Dear Marta,

In cyclic etching of GaN with preferential nitrogen loss, the removed material approaches the bulk composition geometrically. My first attempt, given below, is wrong and predicts that nitrogen removal dies out.

The model has an altered layer that holds $M$ atoms per area at the start of every cycle, uniformly mixed, with nitrogen fraction $y_n$ after $n$ cycles. One cycle removes $ay_n$ nitrogen and $b(1-y_n)$ gallium atoms per area. The constants satisfy $0<b<a\le M$. The bulk has nitrogen fraction $c$, with $0<c<1$, and $y_0=c$.

\textbf{Wrong attempt.} I counted the nitrogen in the layer as
\begin{equation}
M y_{n+1}=M y_n-a y_n \qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
which gives
\begin{equation}
y_n=c\left(1-\frac{a}{M}\right)^n\to 0 \qquad\text{(wrong)}.
\end{equation}
The etch would end by removing gallium alone, $b$ atoms per area and cycle.

\textbf{Symptom.} Counting gallium in the same way gives $M(1-y_{n+1})=M(1-y_n)-b(1-y_n)$. Adding this to \eqref{eq:wrong} yields
\begin{equation}
M=M-L_n,\qquad L_n=a y_n+b(1-y_n).
\end{equation}
This is impossible, because $L_n>0$.

\textbf{Faulty line.} Equation \eqref{eq:wrong} holds the layer at $M$ atoms but omits the bulk that enters as the surface recedes. Keeping $M$ fixed requires $L_n$ new atoms per area, of which $cL_n$ are nitrogen.

\textbf{Mended derivation.} The nitrogen balance is now
\begin{equation}
M y_{n+1}=M y_n-a y_n+c\left[a y_n+b(1-y_n)\right].
\end{equation}
Collecting the terms in $y_n$ gives
\begin{equation}
M(y_{n+1}-y_n)=cb-D y_n,\qquad D=(1-c)a+cb.
\end{equation}
The right side vanishes at $y^*=cb/D$. Subtracting this fixed point leaves
\begin{equation}
y_n-y^*=\left(1-\frac{D}{M}\right)^n(y_0-y^*).
\end{equation}
Since $D$ is a weighted mean of $a$ and $b$, we have $0<D\le M$. The factor $1-D/M$ therefore lies between 0 and 1, excluding 1, and $y_n\to y^*$.

The nitrogen removed in excess of the bulk share is
\begin{equation}
a y_n-cL_n=D(y_n-y^*),
\end{equation}
so it decays by the same factor each cycle. In the limit the removed material has nitrogen fraction $c$, although the layer itself keeps the smaller fraction $y^*$. The total removal per cycle tends to
\begin{equation}
L^*=\frac{ab}{D}.
\end{equation}

\textbf{Size of the error.} For a model GaN layer, $c=1/2$. I assume $M=$ 10¹⁶ cm$^{-2}$, $a=$ 3 × 10¹⁵ cm$^{-2}$ and $b=$ 10¹⁵ cm$^{-2}$. The deviation is then multiplied by 0.800 each cycle. After 10 cycles the wrong attempt gives a nitrogen fraction of 0.0141, and the mended one gives 0.277. The limits are 0 and 0.250.

Where do the layer and the removed material settle as the cycles go on? The plot shows their nitrogen fractions against $n$ for the values of $c$, $M$, $a$ and $b$ above, with smooth curves drawn through the whole-number cycles. In the mended model the layer falls from $c$ towards $y^*$ while the removed material, at first richer in nitrogen than the bulk, approaches $c$; the wrong attempt instead sends the layer towards 0.

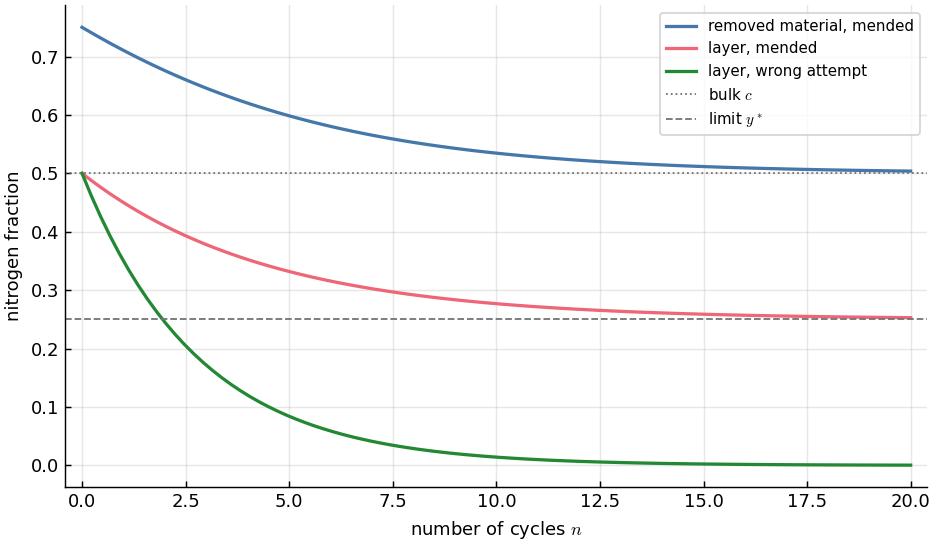

The limiting removal per cycle is 1.50 × 10¹⁵ cm$^{-2}$, whereas the wrong attempt gives $b$. Its relative shortfall is
\begin{equation}
1-\frac{b}{L^*}=c\left(1-\frac{b}{a}\right),
\end{equation}
or 33.3\% in this model.

Yours,

Jonas